**Why do the Reuss X-ray elastic constants of a cubic film depend on hkl through one number?**

I have a polycrystalline aluminium film on a substrate and measure the spacing of its 311 planes at several tilts ψ of the scattering vector from the film normal. To turn the slope of d against sin²ψ into a stress I need the X-ray elastic constants S1 and ½S2 of that line. For a random aggregate under uniform stress I was given

S1(hkl) = s12 + s0 Γ
½S2(hkl) = s11 − s12 − 3 s0 Γ

with s0 = s11 − s12 − s44/2 and Γ = (h²k² + k²l² + l²h²)/(h² + k² + l²)². Where does Γ come from, why is there a factor 3 in the second line and not in the first, and what stress follows from a measured 311 slope?

---

**Answer**

The strain along the scattering vector contains one term that knows where the cube axes point. Averaging that term over the rotation left free by the diffraction condition produces Γ, and it splits the term between the trace of the stress and its normal component in the ratio Γ to 1 − 3Γ. Here is the whole calculation.

**1. Premises and conventions**

(a) Each crystallite is cubic and linearly elastic, and strains are small, so I keep first order in strain.

(b) Reuss premise: every crystallite carries the same stress tensor σ, fixed in the specimen frame. No matching of displacements between neighbouring grains is imposed.

(c) The aggregate is random: all crystal orientations are equally likely, and grain size and illumination do not depend on orientation.

(d) Diffraction is kinematic: intensities of crystallites add, without extinction. Each crystallite's profile is symmetric about |q| = 2π/d, and the line position is the centroid of the summed profile in |q|.

Tensile stress and extension are positive. The compliances s11, s12, s44 are in Voigt notation with engineering shear strain, so 2ε23 = s44 σ23 in the crystal frame. The unit vector n points along the scattering vector, and repeated indices i, j, k, l on tensors are summed. The X-ray elastic constants are defined by

⟨ε⟩ = S1 tr σ + ½S2 σ_n, with σ_n = n·σ·n, (1)

where ⟨ε⟩ is the relative change of spacing read from the line. The task is to show that ⟨ε⟩ has this form and to find the two coefficients.

**2. What the line position measures**

Let a crystallite deform with displacement gradient M, so that a material vector r becomes (1 + M)r. A reciprocal lattice vector g must keep its product with every lattice vector, so it becomes (1 + M)⁻ᵀ g. To first order its length changes by the factor 1 − n·M·n, where n is its direction. The antisymmetric part of M drops out of n·M·n, and the spacing, which is 2π over that length, changes by

(d − d0)/d0 = n·ε·n. (2)

The reflecting crystallites are those whose deformed plane normal lies along n. Their undeformed normal differs from n by an angle of first order in strain. Replacing one by the other in (2) therefore changes the result at second order, which is dropped.

The centroid is a weighted mean of 2π/d over these crystallites. Deformation changes the weights at first order, and the weights multiply shifts that are themselves of first order, so the undeformed weights suffice. For one choice of signs and order of h, k, l, these weights are equal for all crystallites that differ by a rotation about n: they present the same planes at the same angle to the beam. The line thus gives the plain average of n·ε·n over that rotation.

**3. The cubic compliance tensor**

Work first in the crystal frame. A twofold rotation about a cube axis reverses the other two axes. Let index 1 occur N1 times in a component s_ijkl, index 2 N2 times and index 3 N3 times. Invariance under the three twofold rotations requires N1 + N2, N2 + N3 and N3 + N1 to be even, so the three counts have the same parity. Their sum is 4, which three odd numbers cannot give, so all three are even. The surviving types are s1111, s1122 and s2323, together with those obtained by permuting axes or by the index symmetries of the tensor. The threefold rotation about a body diagonal permutes the axes cyclically and makes all members of each type equal.

The first two types are s11 and s12. For the third, ε23 = s2323 σ23 + s2332 σ32 = 2 s2323 σ23. Comparison with 2ε23 = s44 σ23 gives s2323 = s44/4.

Now let a₁, a₂, a₃ be unit vectors along the cube axes, and write a_pi for component i of a_p. In any frame,

s_ijkl = s12 δ_ij δ_kl + (s44/4)(δ_ik δ_jl + δ_il δ_jk) + s0 Σ_p a_pi a_pj a_pk a_pl. (3)

To verify this, evaluate it in the crystal frame:

- s1111 = s12 + s44/2 + s0, which equals s11 exactly when s0 = s11 − s12 − s44/2.
- s1122 = s12, because the other terms vanish.
- s2323 = s44/4, because the first and last terms vanish.

All other independent types give zero. Both sides are tensors, so agreement in one frame means agreement in every frame. The first two terms of (3) are isotropic, and s0 multiplies the one term that contains the cube axes.

**4. Strain of one crystallite along n**

Insert ε_ij = s_ijkl σ_kl into n·ε·n and use (3). With m_p = n·a_p, the direction cosines of the scattering vector in the crystal,

n·ε·n = s12 tr σ + (s44/2) σ_n + s0 Σ_p m_p² (a_p·σ·a_p). (4)

The diffraction condition puts the hkl plane normal along n. In a cubic crystal this normal is the direction [hkl], so

(m₁, m₂, m₃) = (h, k, l)/√(h² + k² + l²).

These three numbers are the same for every reflecting crystallite with the chosen h, k, l. What still varies is the angle λ by which the crystal is turned about n, and it enters (4) through a_p·σ·a_p.

**5. Average over the free rotation**

In a random aggregate the distribution of orientations is unchanged by any extra rotation, including one about n. Hence λ is uniformly distributed between 0 and 2π.

Split each cube axis into parts along and across n:

a_p = m_p n + √(1 − m_p²) u_p.

Here u_p is a unit vector perpendicular to n. (If m_p = ±1 its coefficient is zero and its direction is irrelevant.) With two fixed unit vectors e and f that complete n to an orthonormal set, u_p = e cos(λ + λ_p) + f sin(λ + λ_p), where λ_p is a constant offset. Over a full turn the averages of cosine, sine and their product vanish, and the averages of their squares are ½. Therefore

⟨u_p⟩ = 0 and ⟨u_pi u_pj⟩ = ½(e_i e_j + f_i f_j) = ½(δ_ij − n_i n_j).

The cross terms between n and u_p drop out, leaving

⟨a_p·σ·a_p⟩ = m_p² σ_n + ½(1 − m_p²)(tr σ − σ_n). (5)

The second part is the mean normal stress in the plane perpendicular to n, weighted by how far the cube axis leans away from n.

**6. The sum over cube axes**

Multiply (5) by m_p² and add, using Σ m_p² = 1:

Σ_p m_p² ⟨a_p·σ·a_p⟩ = Q σ_n + ½(1 − Q)(tr σ − σ_n), with Q = Σ_p m_p⁴.

Squaring Σ m_p² = 1 gives

1 = Q + 2(m₁²m₂² + m₂²m₃² + m₃²m₁²) = Q + 2Γ.

The bracket is Γ because each m_p is an index divided by √(h² + k² + l²). So Q = 1 − 2Γ and ½(1 − Q) = Γ, and

Σ_p m_p² ⟨a_p·σ·a_p⟩ = (1 − 2Γ)σ_n + Γ(tr σ − σ_n) = Γ tr σ + (1 − 3Γ)σ_n. (6)

This is the origin of the 3. Two of the three Γ come from the fourth powers of the direction cosines. The third comes from subtracting σ_n from the trace to obtain the transverse stress.

**7. The result**

Put (6) into the average of (4):

⟨ε⟩ = (s12 + s0 Γ) tr σ + (s44/2 + s0 − 3 s0 Γ) σ_n.

By the definition of s0, s44/2 + s0 = s11 − s12. Comparing with (1),

**S1(hkl) = s12 + s0 Γ**
**½S2(hkl) = s11 − s12 − 3 s0 Γ** (7)

Changing signs or order of h, k, l leaves Γ unchanged. All members of the family therefore give the same mean strain, and (7) holds for the complete line whatever their relative intensities. The line must contain a single value of Γ. For 311 in a cubic crystal this is satisfied: h² + k² + l² = 11 has no solution in integers other than 3, 1, 1 with signs and permutations.

**8. Four consequences that check the formula**

*Isotropic crystal.* With Young's modulus E and Poisson ratio ν, s11 = 1/E, s12 = −ν/E and s44 = 2(1 + ν)/E. Then s0 = 0, S1 = −ν/E and ½S2 = (1 + ν)/E for every line.

*Hydrostatic stress.* For σ = p times the unit tensor, tr σ = 3p and σ_n = p. The strain is (3S1 + ½S2)p = (s11 + 2s12)p. Γ cancels, as it must, since a cubic crystal under hydrostatic stress strains equally in all directions.

*Average over all lines.* If n is equally likely to lie along any crystal direction, each m_p is uniformly distributed between −1 and 1. Then ⟨m_p⁴⟩ = 1/5, ⟨Q⟩ = 3/5 and ⟨Γ⟩ = 1/5. Equation (7) turns into the constants of the whole Reuss aggregate, with 1/E = S1 + ½S2 = s11 − 2s0/5.

*The ends of the range.* Since Q lies between 1/3 and 1, Γ lies between 0 and 1/3. The value 0 belongs to h00 and 1/3 to hhh. At both ends the sum in (4) is independent of λ before any averaging: it is σ_n for h00 and tr σ/3 for hhh. Under the Reuss premise these lines thus keep the constants (7) even in a textured film, provided some crystallites reflect at the chosen n. For 311 the sum is (tr σ + 8 a₁·σ·a₁)/11, with a₁ the cube axis of index 3. This depends on λ in general, so the uniform distribution of λ is a real premise for your line.

**9. The film geometry**

Take a uniform, equal biaxial stress σ in the film plane and zero stress components on the film normal:

σ11 = σ22 = σ, all other components zero.

From here on σ without indices is this number. For a scattering vector tilted by ψ from the film normal, n = (sin ψ cos φ, sin ψ sin φ, cos ψ). Then tr σ = 2σ and σ_n = σ sin²ψ, and (1) becomes

(d − d0)/d0 = 2 S1 σ + ½S2 σ sin²ψ. (8)

The spacing is linear in sin²ψ and independent of φ. If b denotes the slope of d/d0 against sin²ψ, then

σ = b/(½S2). (9)

The strain vanishes at the tilt ψ0 with sin²ψ0 = −2 S1/(½S2), whenever this ratio lies between 0 and 1. The stress cancels from that condition.

**10. Numbers for aluminium, line 311**

I assign the crystallites of the film the room-temperature stiffnesses of bulk aluminium compiled by Blaschke: C11 = 106.75 GPa, C12 = 60.41 GPa, C44 = 28.34 GPa.

They must be inverted to compliances. Equal normal stresses on the three cube axes give s11 + 2s12 = 1/(C11 + 2C12). Normal stresses that add to zero give s11 − s12 = 1/(C11 − C12). Shear gives s44 = 1/C44. Solving the first two,

s11 = (C11 + C12)/[(C11 − C12)(C11 + 2C12)]
s12 = −C12/[(C11 − C12)(C11 + 2C12)]

The values are:

- s11 = 0.0159 GPa⁻¹
- s12 = −0.00573 GPa⁻¹
- s44 = 0.0353 GPa⁻¹
- s0 = 0.00394 GPa⁻¹

For the line, Γ = (9 + 1 + 9)/(9 + 1 + 1)² = 0.157. Equation (7) then gives

- S1(311) = −0.00511 GPa⁻¹
- ½S2(311) = 0.0197 GPa⁻¹

Suppose the fitted slope of d/d0 against sin²ψ is b = 0.003. By (9) the film stress is

**σ = 152 MPa, tensile.**

At ψ = 0 equation (8) gives a strain of −0.00155: the planes parallel to the surface are closer together than in the unstressed crystal. The spacing equals d0 at ψ0 = 46.0°.

The choice of line matters. Using the h00 constant, ½S2 = s11 − s12, for this same 311 slope would return 139 MPa, which is 8.6 percent too low within the model. The positive s0 makes ½S2 fall as Γ rises, so a given stress produces a smaller slope on 311 than on 200.

sin²ψ runs from 0 to 1 in the plot of the relative change of spacing (8), with the film stress held at σ = 152 MPa for all three lines. The slope is steepest for h00 and shallowest for hhh, with 311 in between. The lines cross at sin²ψ = 2/3, where Γ cancels from (8) and the spacing no longer depends on the choice of hkl through anything but d0.

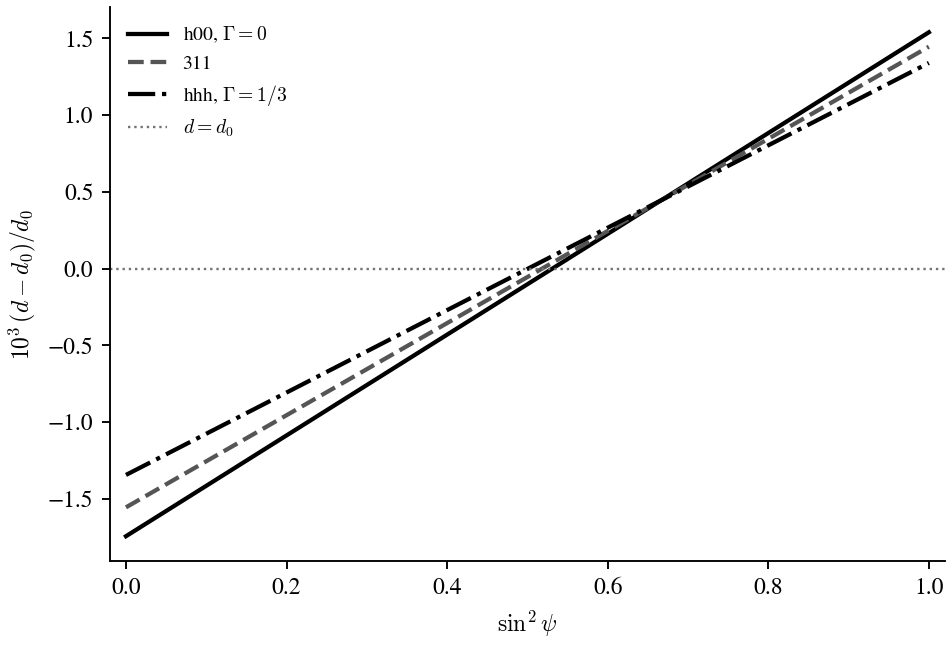

